# Density scaling of the pair-sum error at a metal surface

An atom at height $z$ above a metal is attracted with energy $-C_3/z^3$. Summing free-atom pair energies replaces the metal's screened response by one proportional to density. In a one-oscillator model, the resulting error factor lies between $\sqrt{y}$ and $y$, where $y=2\pi\rho\alpha_B(0)$ is the static pair response (Fig. 1c, outer lines).

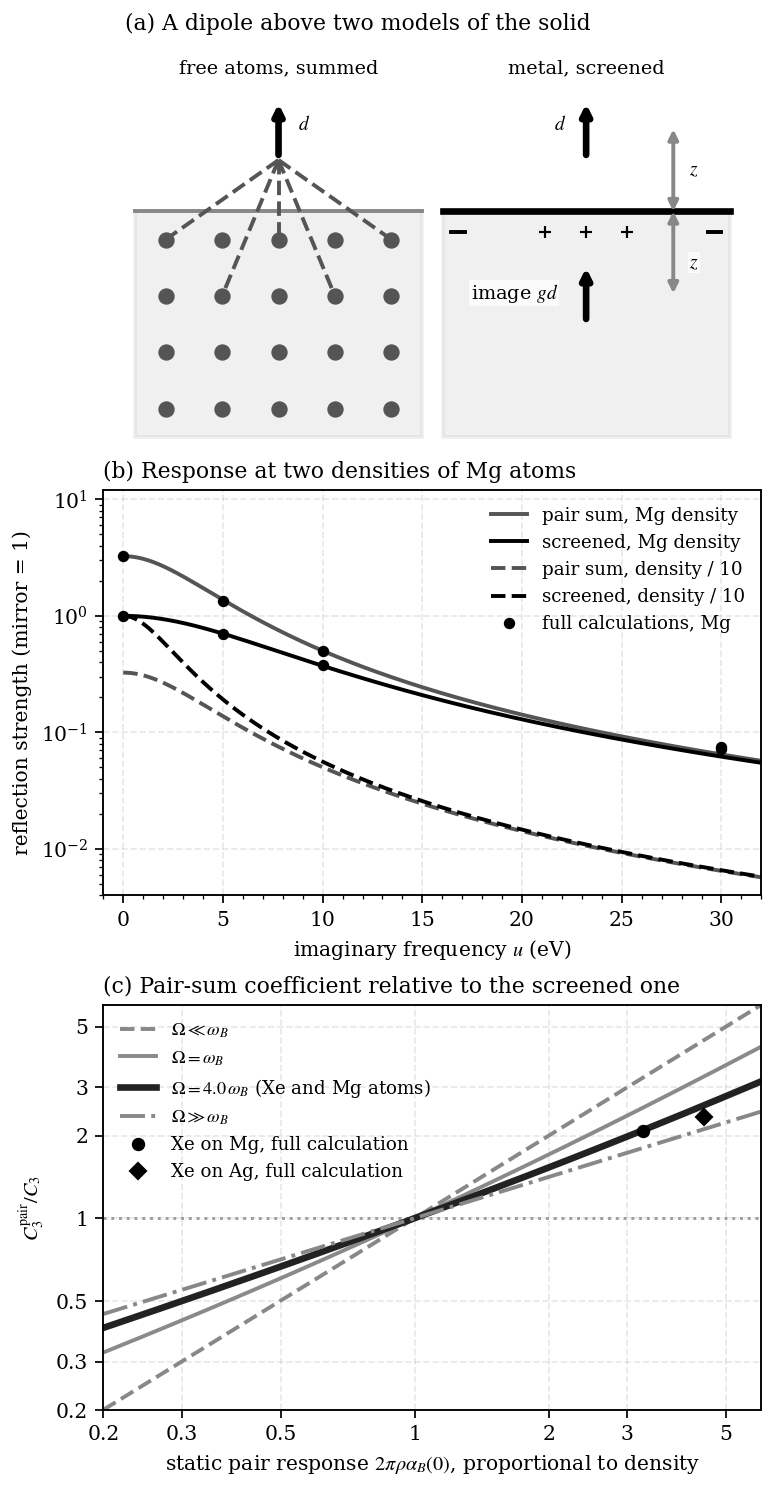

**Figure 1.** (a) Pair-sum and screened pictures of a dipole $d$; $g$ is the image strength. (b) Model responses for Mg and a hypothetical tenfold dilution. (c) Ratio of pair-sum to screened $C_3$. $\rho$: metal number density; $\alpha_B$: free-metal-atom polarizability; $\Omega$, $\omega_B$: adsorbate and metal-atom excitation frequencies. Markers use Hartree–Fock polarizabilities and a local metal model; Hartree–Fock overestimates $\alpha_B$, inflating the plotted ratios.

Following the heavy line from the Mg circle to $y\approx0.33$ shows the effect of tenfold dilution at fixed $\omega_B$. The ratio falls about fourfold, an average scaling of $\rho^{0.6}$, and the pair sum changes from too strong to too weak. Panel b shows the cause at $u=0$: dilution lowers the pair response, while the screened response keeps its mirror value.

For a new metal with $y=2$ and unknown $\Omega/\omega_B$, the model already confines the overestimate to a factor of 1.4–2.